\section*{Solution key: hard walls and the phonon-limited mobility of a thin film}

\textbf{Question.} Electrons occupy the lowest subband of a silicon-on-insulator film of thickness $t$ with no field across it. With wave functions that vanish at both oxide interfaces, the acoustic-phonon-limited mobility follows from the form factor $F_{11}=3/(2t)$.
(a) Show where the hard-wall assumption enters.
(b) Derive the first correction for an oxide barrier of finite height $V$.
(c) Evaluate it for $t=$ 5 nm.
(d) Decide whether the law $\mu\propto T^{-1}\mathcal{E}^{-1/3}$ for a surface layer in a constant field $\mathcal{E}$ acquires a correction of the same order.

\textbf{Premises.} The bands are parabolic, with mass $m_z$ across the film and isotropic in-plane mass $m_d$. Scattering stays within one valley and one subband. The phonons are longitudinal modes of a uniform medium with density $\rho$ and $\omega=vq$. They satisfy $\hbar\omega\ll kT$, and the scattering is treated as elastic. The deformation potential is $\Xi$ in the film and a constant $\Xi_{\rm ox}$ in the oxide. The charge $e$ is positive.

\subsection*{(a) Where the assumption enters [5 marks]}

Absorption and emission contribute equally when the phonon number is $kT/\hbar\omega$. Per unit volume, their summed squared coupling is
\begin{equation}
2\,\frac{\Xi^2\hbar q^2}{2\rho\omega}\,\frac{kT}{\hbar\omega}=\frac{\Xi^2kT}{\rho v^2}.
\end{equation}
This does not depend on $q$, so scattering is isotropic in the plane and the momentum relaxation rate equals the total scattering rate. The sum over $q_z$ acts on the overlap alone, and Parseval's theorem gives, for a state confined to the film,
\begin{equation}
\int\frac{dq_z}{2\pi}\left|\int\psi^2e^{iq_zz}dz\right|^2=\int\psi^4dz\equiv F_{11}.
\end{equation}
With the density of states $m_d/(2\pi\hbar^2)$ per spin and valley, the golden rule yields
\begin{equation}
\frac1\tau=\frac{m_d\Xi^2kT}{\hbar^3\rho v^2}\,F_{11},\qquad
\mu=\frac{e\tau}{m_d}=\frac{e\hbar^3\rho v^2}{m_d^2\,\Xi^2kT\,F_{11}} .
\end{equation}
The hard-wall assumption enters in two places. It confines the state to the film, so that the coupling is $\Xi$ wherever $\psi\neq0$ and the overlap integral is $\int\psi^4dz$. It also fixes the wave function as $\psi=\sqrt{2/t}\,\cos(\pi z/t)$ for $|z|<t/2$, which gives
\begin{equation}
F_{11}=\frac{4}{t^2}\int_{-t/2}^{t/2}\cos^4\frac{\pi z}{t}\,dz=\frac{3}{2t}.
\end{equation}

\subsection*{(b) First correction for a finite barrier [7 marks]}

Let the electron mass in the oxide be $m_b$. The ground state is $A\cos kz$ in the film and decays as $e^{-\kappa(|z|-t/2)}$ outside, with
\begin{equation}
\kappa^2=\frac{2m_bV}{\hbar^2}-\frac{m_b}{m_z}k^2 .
\end{equation}
Continuity of $\psi$ and of $\psi'/m$ at the interfaces requires
\begin{equation}
k\lambda\tan\frac{kt}{2}=1,\qquad \lambda=\frac{m_b}{m_z\kappa}.
\end{equation}
Setting $\theta=\arctan(k\lambda)$ turns this into $kt=\pi-2\theta$.

The expansion parameter is $\lambda/t$, at fixed $m_z/m_b$. The $k^2$ term in $\kappa^2$ changes $\lambda$ by a relative amount of second order, so to first order $\lambda$ may be replaced by
\begin{equation}
\lambda_0=\frac{\hbar}{m_z}\sqrt{\frac{m_b}{2V}} .
\end{equation}
Since $\theta=k\lambda$ to this order,
\begin{equation}
k=\frac{\pi}{t+2\lambda_0}.
\end{equation}

The normalisation integral and the scattering integral, the latter weighted by the squared deformation potential relative to $\Xi^2$, are
\begin{equation}
\frac{1}{A^2}\int\psi^2dz=\frac1k\left[\frac{\pi}{2}-\theta+\frac{\sin2\theta}{2}\right]+\frac{\sin^2\theta}{\kappa},
\end{equation}
\begin{equation}
\frac{1}{A^4}\int\frac{\Xi(z)^2}{\Xi^2}\psi^4dz=\frac1k\left[\frac{3\pi}{8}-\frac{3\theta}{4}+\frac{\sin2\theta}{2}-\frac{\sin4\theta}{16}\right]+\frac{\Xi_{\rm ox}^2}{\Xi^2}\,\frac{\sin^4\theta}{2\kappa}.
\end{equation}
The terms linear in $\theta$ cancel in both brackets. The oxide terms are of third and fifth order, because $1/\kappa=(m_z/m_b)\lambda$. The first correction is therefore independent of $\Xi_{\rm ox}$. Dividing the second integral by the square of the first leaves
\begin{equation}
F_{11}=\frac{3k}{2\pi}=\frac{3}{2(t+2\lambda_0)}\simeq\frac{3}{2t}\left(1-\frac{2\lambda_0}{t}\right).
\end{equation}
With $m_d$ held fixed, the mobility changes by
\begin{equation}
\boxed{\;\frac{\Delta\mu}{\mu}=+\frac{2\lambda_0}{t}=\frac{2\hbar}{m_zt}\sqrt{\frac{m_b}{2V}}\;}
\end{equation}
The sign is positive: each wall is in effect displaced outward by $\lambda_0$, the state spreads, and $\int\psi^4dz$ falls.

\subsection*{(c) Size in the film [4 marks]}

Take a model film with assumed masses $m_z=$ 0.9 $m_e$ and $m_b=$ 0.5 $m_e$, where $m_e$ is the free-electron mass, and an assumed barrier $V=$ 3 eV. Then:
\begin{itemize}
\item the wall displacement is $\lambda_0=$ 0.0885 nm;
\item the hard-wall form factor is $3/(2t)=$ 0.300 nm$^{-1}$;
\item the first-order form factor is 0.289 nm$^{-1}$;
\item the mobility correction is $\Delta\mu/\mu=$ 3.54 per cent.
\end{itemize}
As a check, the matching condition can be solved numerically with the full $\kappa$ and both integrals evaluated, oxide terms included, for $\Xi_{\rm ox}=\Xi$. This gives an increase of 3.57 per cent. The quantities $\Xi$, $\rho$, $v$, $m_d$ and $T$ cancel from the ratio, so none of them is needed.

The full correction rises above the first-order one in the thinnest films, while in thicker films the two curves run together. Both give $\Delta\mu/\mu$ against the thickness $t$, with $m_z=$ 0.9 $m_e$, $m_b=$ 0.5 $m_e$ and $V=$ 3 eV held fixed and, in the full solution, $\Xi_{\rm ox}=\Xi$.

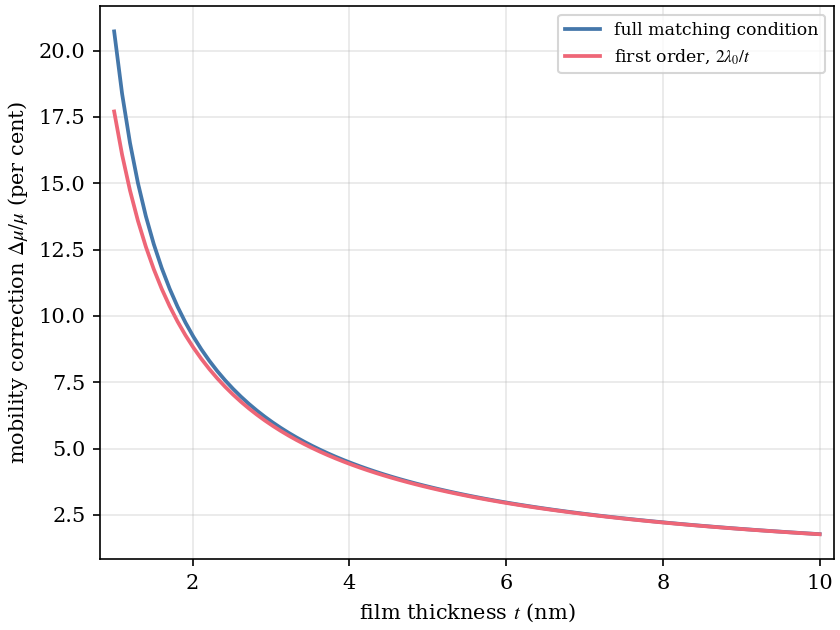

\subsection*{(d) The field-confined layer [4 marks]}

Let the semiconductor fill $z>0$ with potential energy $e\mathcal{E}z$, and let the oxide at $z<0$ be a flat barrier of height $V$. The bound state is
\begin{equation}
\psi\propto\mathrm{Ai}\!\left(\frac{z}{\ell}+s\right),\qquad
\ell=\left(\frac{\hbar^2}{2m_ze\mathcal{E}}\right)^{1/3},
\end{equation}
where the interface condition fixes $s$. For a hard wall, $s=a_1$, the first zero of $\mathrm{Ai}$, and
\begin{equation}
F_{11}=\frac{c}{\ell},\qquad
c=\frac{\int_{a_1}^{\infty}\mathrm{Ai}^4(x)\,dx}{\left[\int_{a_1}^{\infty}\mathrm{Ai}^2(x)\,dx\right]^2},
\end{equation}
with $c=$ 0.417. Hence $F_{11}\propto\mathcal{E}^{1/3}$ and $\mu\propto T^{-1}\mathcal{E}^{-1/3}$.

For the finite barrier the interface condition is $\psi(0)=\lambda\psi'(0)$. To first order in $\lambda/\ell$ it gives $s=a_1+\lambda/\ell$, which is the hard-wall function moved rigidly by $\lambda$ towards the oxide. A rigid shift does not alter $\int\psi^4dz$. The piece cut off at the interface and the oxide tail change the normalisation in third order, and $\int\psi^4dz$ in fifth order. The $\mathcal{E}^{-1/3}$ law therefore has no first-order correction from the finite barrier, in its exponent or in its prefactor.

The film differs because it has two walls. They move in opposite directions, so the well widens by $2\lambda_0$ instead of shifting.